\section*{Grid error of source-drain tunnelling}

\subsection*{Model and conventions}

\paragraph{What is compared.} An electron of effective mass $m$ moves along $x$ in one parabolic subband of a fin. The subband edge is zero in source and drain and $U$ over the length $L$ under the gate. For $0<E<U$ define
\begin{equation}
k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(U-E)}}{\hbar}.
\end{equation}
On nodes $x_j=ja$ the three-point difference turns the Schr\"odinger equation into
\begin{equation}\label{eq:grid}
-t(\psi_{j+1}-2\psi_j+\psi_{j-1})+U_j\psi_j=E\psi_j,\qquad t=\frac{\hbar^2}{2ma^2},
\end{equation}
with $U_j=U$ for $j=1,\dots,N$ and zero elsewhere. Each node stands for a cell of width $a$ centred on it, so $L=Na$. The grid transmission $T_a$ and the continuum transmission $T_0$ are compared at equal $E$, $U$, $m$ and $L$.

\paragraph{The leads are on the grid too.} Where $U_j=0$, the wave $e^{ij\theta}$ solves \eqref{eq:grid} if
\begin{equation}\label{eq:lead}
2(1-\cos\theta)=k^2a^2,\qquad\text{whence}\qquad \sin^2\theta=k^2a^2\Bigl(1-\frac{k^2a^2}{4}\Bigr).
\end{equation}
We require $ka<2$ and take $0<\theta<\pi$. This wave moves towards the drain, because $dE/d\theta=2t\sin\theta>0$.

\subsection*{First route: matching waves}

\paragraph{Where the inverse hyperbolic sine comes from.} Inside the barrier insert $\psi_j=e^{\pm j\phi}$ into \eqref{eq:grid}. This gives $2(\cosh\phi-1)=4\sinh^2(\phi/2)=\kappa^2a^2$, so the decay constant on the grid is
\begin{equation}\label{eq:kappa}
\kappa_a=\frac{\phi}{a}=\frac{2}{a}\operatorname{asinh}\frac{\kappa a}{2},
\end{equation}
and $\sinh^2\phi=\kappa^2a^2(1+\kappa^2a^2/4)$. Since $\operatorname{asinh}y<y$ for $y>0$, the grid wave decays more slowly than the continuum wave.

\paragraph{What replaces continuity of the slope.} The equation at a node involves both neighbours, so the solution of each region extends one node into the next. Adjacent solutions must therefore agree on two nodes. Write $\psi_j=e^{ij\theta}+re^{-ij\theta}$ for $j\le1$ and $\psi_j=\tau e^{i(j-N)\theta}$ for $j\ge N$. With $S_n=\sinh n\phi$, the barrier solution that takes the values $\tau$ and $\tau e^{i\theta}$ at $j=N$ and $N+1$ is
\begin{equation}
\psi_j=\tau\,\frac{S_{N+1-j}-e^{i\theta}S_{N-j}}{\sinh\phi},\qquad 0\le j\le N+1 .
\end{equation}
On the source side the combination $e^{-i\theta}\psi_0-\psi_1=-2i\sin\theta$ is free of $r$. Inserting the barrier values gives
\begin{equation}
-\frac{2i\sin\theta\sinh\phi}{\tau}=e^{-i\theta}S_{N+1}-2S_N+e^{i\theta}S_{N-1}.
\end{equation}
The addition theorems for $S_{N\pm1}$ reduce this to
\begin{equation}
\frac1\tau=\cosh N\phi+i\,\frac{\cos\theta\cosh\phi-1}{\sin\theta\sinh\phi}\,\sinh N\phi .
\end{equation}

\paragraph{From amplitude to transmission.} The two leads have equal velocities, so $T_a=|\tau|^2$. Use $\cosh^2N\phi=1+\sinh^2N\phi$ and
\begin{equation}\label{eq:identity}
(\cos\theta\cosh\phi-1)^2+\sin^2\theta\sinh^2\phi=(\cosh\phi-\cos\theta)^2 ,
\end{equation}
where $\cosh\phi-\cos\theta=(k^2+\kappa^2)a^2/2$. The result is
\begin{equation}\label{eq:full}
T_a=\frac{1}{1+B\sinh^2\kappa_aL},\qquad B=\frac{(k^2+\kappa^2)^2}{4k^2\kappa^2w},
\end{equation}
with the interface factor
\begin{equation}
w=\Bigl(1-\frac{k^2a^2}{4}\Bigr)\Bigl(1+\frac{\kappa^2a^2}{4}\Bigr).
\end{equation}
Letting $a\to0$ at fixed $L$ gives $w\to1$ and $\kappa_a\to\kappa$, and \eqref{eq:full} becomes the continuum transmission $T_0$ of the rectangular barrier.

\paragraph{What ``thick'' means.} With $\eta=e^{-2\kappa_aL}$, equation \eqref{eq:full} reads $1/T_a=(B/4\eta)\,[1+(4/B-2)\eta+\eta^2]$. Identity \eqref{eq:identity} implies $B\ge1$, so the bracket differs from one by at most $2\eta+\eta^2$. For $\eta\ll1$, the limit denoted below by $\simeq$,
\begin{equation}\label{eq:thick}
T_a\simeq\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}\,w\,e^{-2\kappa_aL}.
\end{equation}

\subsection*{Second route: the Green function and the barrier spectrum}

\paragraph{Folding in the leads.} This route finds the decay from the eigenvalues of the isolated barrier, without a decaying trial wave. A semi-infinite lead is unchanged by adding one node, so its self-energy obeys $\Sigma=t^2/(E-2t-\Sigma)$. With \eqref{eq:lead} the roots are $-te^{\pm i\theta}$. The retarded root, which has a negative imaginary part, is $\Sigma=-te^{i\theta}$, and the broadening is $\Gamma=-2\operatorname{Im}\Sigma=2t\sin\theta$.

Put $s=\kappa a$. Let $A$ be the $N\times N$ matrix with $2+s^2$ on the diagonal and $-1$ beside it, and let $P$ project on the two end nodes, with $N\ge3$. The retarded Green function of the barrier is
\begin{equation}
G=-\frac1t\,\bigl(A-e^{i\theta}P\bigr)^{-1}.
\end{equation}
For coherent transport of independent electrons the Caroli formula gives $T_a=\Gamma^2|G_{N1}|^2$.

\paragraph{Why one determinant suffices.} Deleting the first row and last column of $A-e^{i\theta}P$ leaves a triangular matrix with $-1$ along its diagonal. The corner cofactor thus has modulus one, and Cramer's rule gives
\begin{equation}\label{eq:caroli}
T_a=\frac{4\sin^2\theta}{|\Delta|^2},\qquad \Delta=\det\bigl(A-e^{i\theta}P\bigr).
\end{equation}
A determinant is linear in each diagonal entry. If $D_n$ is the determinant of the matrix $A$ for $n$ nodes, then
\begin{equation}\label{eq:delta}
\Delta=D_N-2e^{i\theta}D_{N-1}+e^{2i\theta}D_{N-2}.
\end{equation}

\paragraph{The determinant as a sum over real wave numbers.} With $M=n+1$, the $n$-node matrix has eigenvectors $\sin jq_p$ and eigenvalues $s^2+4\sin^2(q_p/2)$, where $q_p=p\pi/M$ and $p=1,\dots,n$. Define $f(q)=\ln[s^2+4\sin^2(q/2)]$. A sum over a whole period counts each eigenvalue twice and adds the points $q=0$ and $q=\pi$:
\begin{equation}\label{eq:sum}
\sum_{p=1-M}^{M}f(q_p)=2\ln D_n+\ln\bigl[s^2(s^2+4)\bigr].
\end{equation}

\paragraph{The zone average.} Let $\bar f$ be the mean of $f$ over the Brillouin zone. Differentiation under the integral gives
\begin{equation}
\frac{d\bar f}{ds}=\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{2s\,dq}{s^2+2-2\cos q}=\frac{2}{\sqrt{s^2+4}} .
\end{equation}
The integration constant follows from $\bar f-\ln s^2\to0$ as $s\to\infty$, so
\begin{equation}\label{eq:mean}
\bar f=2\operatorname{asinh}\frac s2 .
\end{equation}

\paragraph{What separates the sum from the average.} Equation \eqref{eq:mean} gives $s^2+2=2\cosh\bar f$, hence $e^{f(q)}=e^{\bar f}\,|1-e^{-\bar f+iq}|^2$. Expanding the logarithm,
\begin{equation}
f(q)=\bar f-2\sum_{l=1}^{\infty}\frac{e^{-l\bar f}}{l}\cos lq .
\end{equation}
On the $2M$ points of \eqref{eq:sum}, $\cos lq$ sums to $2M$ if $l$ is a multiple of $2M$ and to zero otherwise. The left side of \eqref{eq:sum} is therefore $2M\bar f+2\ln(1-e^{-2M\bar f})$, and
\begin{equation}
D_n=\frac{e^{(n+1)\bar f}-e^{-(n+1)\bar f}}{s\sqrt{s^2+4}} .
\end{equation}

\paragraph{Assembling the transmission.} Substitution in \eqref{eq:delta} produces two perfect squares:
\begin{equation}\label{eq:squares}
\Delta=\frac{e^{(N+1)\bar f}\bigl(1-e^{i\theta-\bar f}\bigr)^2-e^{-(N+1)\bar f}\bigl(1-e^{i\theta+\bar f}\bigr)^2}{s\sqrt{s^2+4}} .
\end{equation}
The terms of the numerator have moduli $2(\cosh\bar f-\cos\theta)\,e^{\pm N\bar f}=(k^2+\kappa^2)a^2e^{\pm N\bar f}$. For $e^{-2N\bar f}\ll1$ we keep the first, and \eqref{eq:caroli} becomes
\begin{equation}
T_a\simeq\frac{4s^2(s^2+4)\sin^2\theta}{(k^2+\kappa^2)^2a^4}\,e^{-2N\bar f}
=\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}\,w\,e^{-2\bar fL/a}.
\end{equation}
The decay constant $\bar f/a$ equals \eqref{eq:kappa}, and the transmission equals \eqref{eq:thick}, prefactor included.

\subsection*{The error factor}

\paragraph{Dividing by the continuum value.} Either route gives
\begin{equation}\label{eq:ratio}
\frac{T_a}{T_0}\simeq w\,e^{2(\kappa-\kappa_a)L}.
\end{equation}
By Taylor's theorem $(1+y^2)^{-1/2}$ lies between $1-y^2/2$ and $1-y^2/2+3y^4/8$. Integrating from $0$ to $\kappa a/2$ bounds the inverse hyperbolic sine and gives
\begin{equation}\label{eq:bounds}
\frac{\kappa^3a^2L}{12}-\frac{3\kappa^5a^4L}{320}\le2(\kappa-\kappa_a)L\le\frac{\kappa^3a^2L}{12}.
\end{equation}
For a thick barrier with $ka\ll1$, $\kappa a\ll1$ and $3\kappa^5a^4L/320\ll1$, therefore,
\begin{equation}\label{eq:result}
\frac{T_a}{T_0}\approx\exp\frac{\kappa^3a^2L}{12}.
\end{equation}
The exponent is $(\kappa a)^2\,\kappa L/12$: at fixed spacing the ratio $T_a/T_0$ of a thick barrier grows with the gate length, however small $\kappa a$ is.

\paragraph{The interfaces enter at the same order in $a$.} Expanding $\ln w$ as well,
\begin{equation}\label{eq:second}
\ln\frac{T_a}{T_0}\simeq Ca^2+O(a^4),\qquad C=\frac{\kappa^3L}{12}+\frac{\kappa^2-k^2}{4}.
\end{equation}
The length term dominates $C$ when $\kappa L\gg3|1-k^2/\kappa^2|$. To this order the grid overestimates the transmission if $\kappa^3L>3(k^2-\kappa^2)$ and underestimates it if the inequality is reversed. By \eqref{eq:bounds} and $\ln(1+y)\le y$, the logarithm of the right side of \eqref{eq:ratio} cannot exceed $Ca^2$. For $C>0$, a spacing $a\le\sqrt{\delta/C}$ thus keeps it below a tolerance $\delta$.

\subsection*{Numbers for a model fin}

\paragraph{The size of the error.} Model one subband of a germanium fin with $L=8$ nm and $a=0.4$ nm, so that $N=20$. The mass $m=0.2\,m_e$ and the barrier $U=0.5$ eV are assumed parameters, and the results belong to this model. At $E=0.1$ eV the decay constants are $\kappa=1.449$ nm$^{-1}$ and $\kappa_a=1.429$ nm$^{-1}$. Equation \eqref{eq:full} gives $\ln T_a=-21.87$, against $\ln T_0=-22.24$. The ratio $1.45$ consists of the exponential factor $1.37$ and the interface factor $w=1.06$. The table gives $T_a/T_0$ for four grids at the same $L$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ & $a$ (nm) & $\kappa a$ & from \eqref{eq:result} & from \eqref{eq:second} & from \eqref{eq:full}\\
\hline
10 & 0.8 & 1.16 & 3.663 & 4.712 & 3.803\\
20 & 0.4 & 0.580 & 1.383 & 1.473 & 1.451\\
40 & 0.2 & 0.290 & 1.085 & 1.102 & 1.101\\
80 & 0.1 & 0.145 & 1.020 & 1.025 & 1.024\\
\hline
\end{tabular}
\end{center}

A tolerance $\delta=0.05$ is met by $a\le0.144$ nm, that is by $56$ barrier nodes.

The energy $E$ is varied in the figure, which compares $T_a/T_0$ from \eqref{eq:full} with the approximations \eqref{eq:result} and \eqref{eq:second} at fixed $L=8$ nm, $a=0.4$ nm, $U=0.5$ eV and $m=0.2\,m_e$. The grid overestimates the transmission most at low energy, and the ratio falls through one close to the energy at which $C=0$. The length term alone always stays above one, whereas \eqref{eq:second}, which includes the interfaces, follows the full result into the underestimate near the top of the barrier.

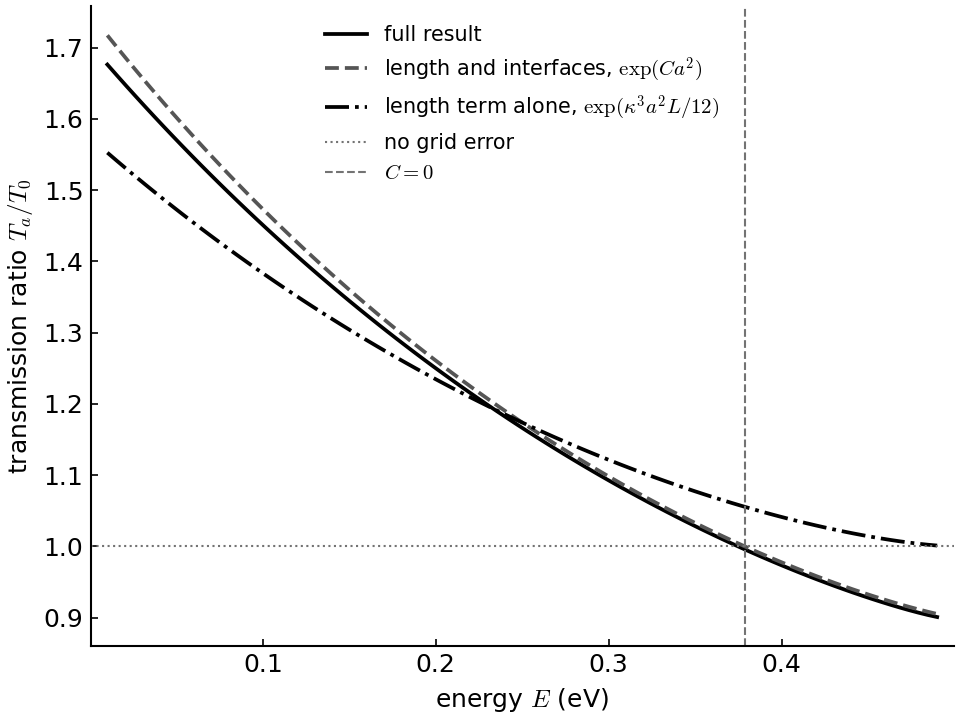

\paragraph{Two ways to reverse the sign.} At $E=0.45$ eV the same barrier has $\kappa L=4.10$ and $\kappa^3L<3(k^2-\kappa^2)$, and the $0.4$ nm grid gives $T_a/T_0=0.928$, an underestimate. Alternatively, assigning $U$ to both end nodes of an interval of length $L$ makes a barrier of $N+1$ nodes. By \eqref{eq:thick} this multiplies $T_a$ by $e^{-2\kappa_aa}$, an error of first order in $a$. At $E=0.1$ eV it changes the ratio from $1.45$ to $0.462$.

\subsection*{What each route assumes}

\paragraph{Both routes.} The premises are one parabolic subband with a uniform mass, coherent motion of independent electrons, a uniform three-point grid, and identical semi-infinite leads with $ka<2$. The barrier is rectangular with $L=Na$ and $0<E<U$, and $U$ and $E$ are held fixed as $a$ changes. The step to \eqref{eq:result} adds $\eta\ll1$ and the three smallness conditions stated there.

\paragraph{The first route.} It assumes a stationary scattering state with no wave arriving from the drain, and reads the transmission from the ratio of currents. It uses the constant barrier at the outset, to make two exponentials span the solutions. Its result \eqref{eq:full} holds for every $N\ge1$, and thickness enters at \eqref{eq:thick}.

\paragraph{The second route.} It assumes the Caroli formula with retarded lead self-energies on the end nodes, and $N\ge3$. Nearest-neighbour coupling makes the corner cofactor independent of the diagonal, so \eqref{eq:caroli} holds for any real potential on the $N$ nodes once the diagonal of $A$ is set to $2+(U_j-E)/t$. The constant barrier enters with \eqref{eq:delta} and the sine eigenvectors, and $E<U$ makes $f$ finite and its Fourier series absolutely convergent. Thickness enters when the second term of \eqref{eq:squares} is dropped.